\section{Zero damping and Becke--Johnson damping at short range}

An atom-pairwise dispersion correction adds to a density functional a sum of inverse powers of the interatomic distance. Each power diverges as two atoms approach, so it is multiplied by a damping factor. Two forms of this factor are compared here. The first sends the dispersion energy of a pair to zero at zero distance and thereby creates a repulsive force at short range. The second, called rational or Becke--Johnson damping, sends the energy to a finite negative value and keeps the force attractive at every nonzero distance.

\subsection{Premises and conventions}

Consider one pair of atoms at distance $R>0$. Its dispersion energy is a sum of terms of order $n$, with $n=6$ and $n=8$ in the illustration,
\begin{equation}
E_n(R)=-\frac{C_n}{R^n}\,f_n(R),\qquad C_n>0 .
\label{eq:term}
\end{equation}
The premises are as follows.

\begin{enumerate}
\item The coefficients $C_n$ do not depend on $R$. The overall prefactors of the orders are set to one, and three-body terms are left out.
\item Zero damping uses a cutoff radius $R_c>0$ of the pair, a scale factor $s_n>0$ and an exponent $\alpha_n>0$:
\begin{equation}
f_n^{\mathrm Z}=\frac{1}{1+6x^{-\alpha_n}},\qquad x=\frac{R}{\rho_n},\qquad \rho_n=s_nR_c .
\label{eq:zero}
\end{equation}
\item Becke--Johnson damping uses a length $b$ built from the dispersion coefficients:
\begin{equation}
E_n^{\mathrm{BJ}}=-\frac{C_n}{R^n+b^n},\qquad b=a_1R_0+a_2,\qquad R_0=\sqrt{\frac{C_8}{C_6}} ,
\label{eq:bj}
\end{equation}
with parameters $a_1,a_2$ such that $b>0$.
\end{enumerate}

The ratio $C_8/C_6$ is the square of a length, so $R_0$ is a length. The radii $R_c$ and $R_0$ are separate quantities: the first is an independent input, the second follows from the coefficients.

The force along the pair axis is $F=-dE/dR$. A positive $F$ pushes the atoms apart and is called repulsive; a negative $F$ is attractive. These words refer to the slope of the energy. The energy itself is negative for every $R>0$ in both schemes, because $C_n$ and the damping factors are positive. Where a single order is treated, the index $n$ on $\rho$, $\alpha$ and $f$ is dropped.

\subsection{A criterion for the sign of the force}

Since $E_n$ is negative, $|E_n|=C_nf/R^n$. The logarithm of this magnitude is $\ln C_n+\ln f-n\ln R$, and its derivative with respect to $\ln R$ gives
\begin{equation}
\frac{R}{E_n}\frac{dE_n}{dR}=\frac{d\ln f}{d\ln R}-n .
\end{equation}
Multiplication by $-E_n/R=|E_n|/R$ yields the force,
\begin{equation}
F_n=\frac{|E_n|}{R}\left(\frac{d\ln f}{d\ln R}-n\right).
\label{eq:criterion}
\end{equation}
The prefactor is positive. The force is therefore repulsive where the damping factor grows with distance faster than $R^n$ does, in the sense of the logarithmic slope, and attractive where it grows more slowly. Both schemes are now judged by this slope.

\subsection{Zero damping: a minimum and a repulsive inner region}

From Eq.~\eqref{eq:zero}, $\ln f=-\ln(1+6x^{-\alpha})$. As $\rho$ is constant, $d\ln R=d\ln x$, and
\begin{equation}
\frac{d\ln f}{d\ln R}=\frac{6\alpha x^{-\alpha}}{1+6x^{-\alpha}}
=\alpha(1-f)=\frac{6\alpha}{x^\alpha+6}.
\label{eq:slopezero}
\end{equation}
The force follows from Eq.~\eqref{eq:criterion}:
\begin{equation}
F_n^{\mathrm Z}=\frac{|E_n^{\mathrm Z}|}{R}\left(\frac{6\alpha}{x^\alpha+6}-n\right).
\label{eq:forcezero}
\end{equation}

The first term in the bracket decreases strictly from $\alpha$ at $x\to0$ to zero at $x\to\infty$. Let $\alpha>n$. The bracket then starts at the positive value $\alpha-n$, ends at $-n$, and vanishes at one point $x_*$. There
\begin{equation}
6\alpha=n(x_*^\alpha+6),
\end{equation}
and hence
\begin{equation}
x_*^\alpha=\frac{6(\alpha-n)}{n},\qquad
R_*=\rho\left[\frac{6(\alpha-n)}{n}\right]^{1/\alpha}.
\label{eq:xstar}
\end{equation}
For $R<R_*$ the force is positive, so the energy falls as $R$ grows. For $R>R_*$ the force is negative, so the energy rises. The point $R_*$ is thus the single minimum of the term, and the force inside it is repulsive.

For $n=6$ and $\alpha=14$ the condition is $x_*^{14}=8$, so $x_*=1.160$. For $n=8$ and $\alpha=16$ it is $x_*^{16}=6$, so $x_*=1.118$.

The depth of the minimum follows from the same condition. With the bracket in Eq.~\eqref{eq:forcezero} equal to zero, Eq.~\eqref{eq:slopezero} gives $\alpha(1-f_*)=n$, or
\begin{equation}
f_*=\frac{\alpha-n}{\alpha},\qquad
E_n^{\mathrm Z}(R_*)=-\frac{\alpha-n}{\alpha}\,\frac{C_n}{R_*^n}.
\label{eq:depth}
\end{equation}
For $n=6$ and $\alpha=14$ the damping factor at the minimum is $4/7$.

The curvature is obtained by differentiating $R\,dE/dR=EL$, where $L=\alpha(1-f)-n$. Applying $R\,d/dR$ to both sides gives
\begin{equation}
R^2\frac{d^2E}{dR^2}+R\frac{dE}{dR}=EL^2+E\,R\frac{dL}{dR}.
\end{equation}
At $R_*$ both $L$ and $dE/dR$ vanish. Equation~\eqref{eq:slopezero} also gives $R\,df/dR=\alpha f(1-f)$, so $R\,dL/dR=-\alpha^2f(1-f)$. Insertion of $f_*$ from Eq.~\eqref{eq:depth} leads to
\begin{equation}
R_*^2\left.\frac{d^2E_n^{\mathrm Z}}{dR^2}\right|_{R_*}=n(\alpha-n)\,|E_n^{\mathrm Z}(R_*)|>0 ,
\label{eq:curv}
\end{equation}
in agreement with the minimum found from the sign of the force.

The behaviour near $R=0$ is read from the energy written as one fraction,
\begin{equation}
E_n^{\mathrm Z}=-\frac{C_nR^{\alpha-n}}{R^\alpha+6\rho^\alpha}
\;\longrightarrow\;-\frac{C_n}{6\rho^\alpha}R^{\alpha-n}\qquad(R\to0).
\label{eq:zeroshort}
\end{equation}
For $\alpha>n$ this tends to zero. The repulsive region can now be understood without locating it. The energy is zero in both limits $R\to0$ and $R\to\infty$ and negative between them. It must fall before it can rise, and a fall with increasing $R$ is a repulsive force. In terms of work,
\begin{equation}
\int_0^\infty F_n^{\mathrm Z}\,dR=E_n^{\mathrm Z}(0)-E_n^{\mathrm Z}(\infty)=0 ,
\end{equation}
where $E_n^{\mathrm Z}(0)$ denotes the limit. The work of the inner repulsion balances that of the outer attraction.

\subsection{Becke--Johnson damping: attraction and a finite limit}

Comparison of Eq.~\eqref{eq:bj} with Eq.~\eqref{eq:term} identifies the damping factor
\begin{equation}
f_n^{\mathrm{BJ}}=\frac{R^n}{R^n+b^n},\qquad
\frac{d\ln f_n^{\mathrm{BJ}}}{d\ln R}=n-\frac{nR^n}{R^n+b^n}=\frac{nb^n}{R^n+b^n}.
\end{equation}
For $R>0$ this slope is smaller than $n$. By the criterion~\eqref{eq:criterion} the force is attractive at every such distance:
\begin{equation}
F_n^{\mathrm{BJ}}=-\frac{nC_nR^{n-1}}{(R^n+b^n)^2}<0 .
\label{eq:forcebj}
\end{equation}
At $R=0$ the energy has the finite value $-C_n/b^n$, and the force vanishes for $n>1$. Subtraction of the value at the origin gives
\begin{equation}
E_n^{\mathrm{BJ}}(R)-E_n^{\mathrm{BJ}}(0)=\frac{C_nR^n}{b^n(R^n+b^n)} ,
\label{eq:rise}
\end{equation}
which is positive for $R>0$. The lowest energy of the term is therefore at $R=0$, and the energy rises from there as $R^n$.

The attractive force is zero at $R=0$ and at infinity, so its magnitude has a maximum between. The logarithmic slope of the magnitude in Eq.~\eqref{eq:forcebj} is $n-1-2nR^n/(R^n+b^n)$. It decreases strictly with $R$ and vanishes when $(n-1)(R^n+b^n)=2nR^n$, so the strongest attraction occurs at
\begin{equation}
R_{\mathrm m}=b\left(\frac{n-1}{n+1}\right)^{1/n}.
\label{eq:peak}
\end{equation}
Inside $R_{\mathrm m}$ the attraction weakens as the atoms approach, but it does not change sign.

\subsection{The exponent that separates the two behaviours}

Both forms belong to one family. Setting $\alpha=n$ in Eq.~\eqref{eq:zeroshort} gives
\begin{equation}
-\frac{C_n}{R^n+6\rho^n},
\label{eq:family}
\end{equation}
which is the Becke--Johnson term with $b=6^{1/n}\rho$. The short-range behaviour is thus decided by the exponent:
\begin{itemize}
\item For $\alpha>n$ the energy tends to zero at $R\to0$, there is a minimum at $R_*>0$, and the force inside it is repulsive.
\item For $\alpha=n$ the energy tends to a finite negative value, and the force is attractive for all $R>0$.
\item For $\alpha<n$ the slope $\alpha(1-f)$ stays below $n$, so the force is again attractive, but by Eq.~\eqref{eq:zeroshort} the energy diverges to $-\infty$ as $R\to0$.
\end{itemize}

The same exponent governs the approach to the undamped term $-C_n/R^n$ at long range. The energies removed by damping are
\begin{align}
E_n^{\mathrm Z}+\frac{C_n}{R^n}&=\frac{6C_n\rho^\alpha}{R^n(R^\alpha+6\rho^\alpha)}\;\longrightarrow\;\frac{6C_n\rho^\alpha}{R^{n+\alpha}},
\label{eq:tailz}\\
E_n^{\mathrm{BJ}}+\frac{C_n}{R^n}&=\frac{C_nb^n}{R^n(R^n+b^n)}\;\longrightarrow\;\frac{C_nb^n}{R^{2n}}.
\label{eq:tailb}
\end{align}
The arrows denote the leading behaviour for $R\to\infty$. For $\alpha>n$ the second expression decays more slowly. At sufficiently large distance Becke--Johnson damping therefore removes more of the attraction than zero damping does, while at sufficiently small distance it leaves more of it.

\subsection{Sum of the orders}

The correction contains the orders $n=6$ and $n=8$ together. In the Becke--Johnson scheme each force is negative for $R>0$, so their sum is negative, and the energy at the origin is $-C_6/b^6-C_8/b^8$.

In the zero-damping scheme, with $\alpha_n>n$ for both orders, the two minima $R_{*6}$ and $R_{*8}$ need not coincide. Below the smaller of them both forces are repulsive, and above the larger both are attractive. When they differ, the continuous total force is positive at the smaller distance and negative at the larger one, because one of the two contributions vanishes at each. The total force thus has a zero between $R_{*6}$ and $R_{*8}$. A pair closer than both minima feels a net repulsion, whatever the ratio of $C_8$ to $C_6$.

\subsection{Illustration: the 1,3 carbon pair in a model of propane}

The two terminal carbon atoms of propane, C$_3$H$_8$, form a 1,3 pair: each is bonded to the central carbon. Let both C--C bonds have length $d$ and enclose the angle $\theta$. The isosceles triangle of the three carbons gives
\begin{equation}
R_{13}=2d\sin\frac{\theta}{2}.
\label{eq:geom}
\end{equation}
The following parameters are assumed, so the results are those of the model: $d=1.5$~\AA, $\theta=112^\circ$, $C_6=11$~eV\,\AA$^6$, $C_8=88$~eV\,\AA$^8$, $R_c=2.9$~\AA, $s_6=1.2$, $s_8=1$, $a_1=0.4$ and $a_2=2.4$~\AA. The exponents are taken as $\alpha_6=14$ and $\alpha_8=16$.

Equation~\eqref{eq:geom} gives $R_{13}=2.49$~\AA. The minima of the zero-damped terms, from Eq.~\eqref{eq:xstar}, lie at $R_{*6}=4.04$~\AA\ and $R_{*8}=3.24$~\AA, and their sum has zero force at $3.31$~\AA. The pair is closer than both minima, so zero damping makes it repulsive in each order. For the other scheme, $R_0=2.83$~\AA\ and $b=3.53$~\AA. Equations~\eqref{eq:term}, \eqref{eq:forcezero}, \eqref{eq:bj} and \eqref{eq:forcebj} then give these energies in meV and forces in meV/\AA:

\begin{center}
\begin{tabular}{lrrrr}
\hline
Order & $E^{\mathrm Z}$ & $F^{\mathrm Z}$ & $E^{\mathrm{BJ}}$ & $F^{\mathrm{BJ}}$\\
\hline
$n=6$ & $-0.070$ & $0.225$ & $-5.055$ & $-1.326$\\
$n=8$ & $-0.846$ & $2.645$ & $-3.431$ & $-0.630$\\
Sum & $-0.916$ & $2.870$ & $-8.486$ & $-1.956$\\
\hline
\end{tabular}
\end{center}

All energies are negative, while the forces of the two schemes have opposite signs. Their effect on the bond angle follows at fixed $d$ from the chain rule. Since $dR_{13}/d\theta=d\cos(\theta/2)$, the generalized force on the angle is
\begin{equation}
-\frac{\partial E}{\partial\theta}=F\,d\cos\frac{\theta}{2}.
\label{eq:torque}
\end{equation}
It equals $2.41$~meV per radian with zero damping and $-1.64$~meV per radian with Becke--Johnson damping. In this model the dispersion term of the 1,3 pair opens the C--C--C angle in the first scheme and closes it in the second.

The zero-damped energy has a minimum at $3.31$~\AA, outside the 1,3 distance $R_{13}=2.49$~\AA, whereas the Becke--Johnson energy rises steadily from its lowest value at $R=0$. The curves show the sum of the orders $n=6$ and $n=8$ as a function of $R$, with the coefficients and damping parameters of the carbon pair held fixed. At the marked distance $R_{13}$ they slope in opposite directions, which is the difference in the sign of the force.

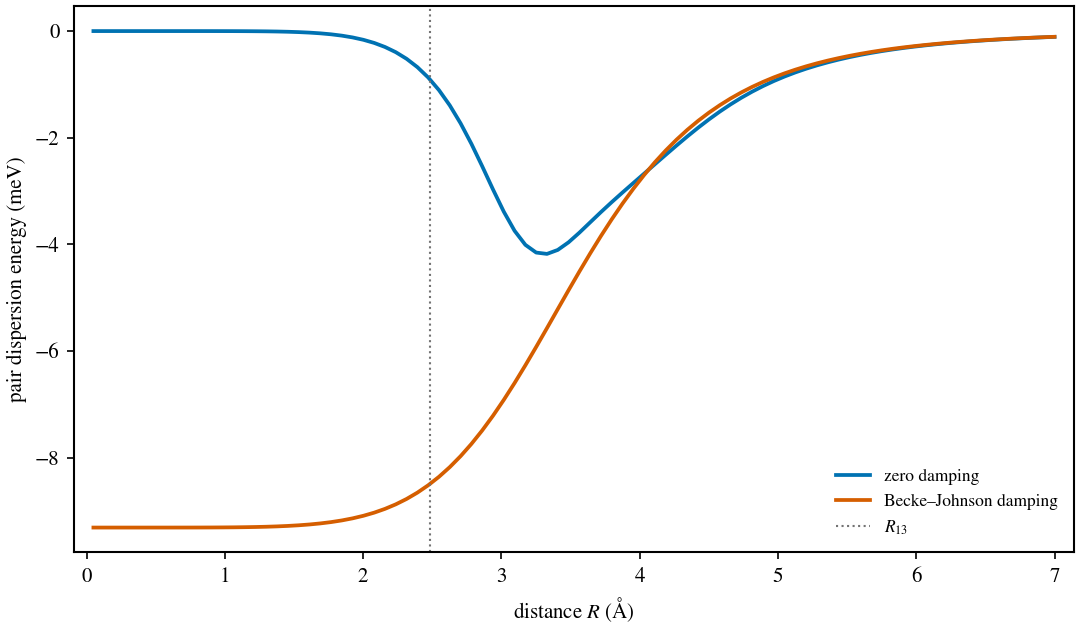

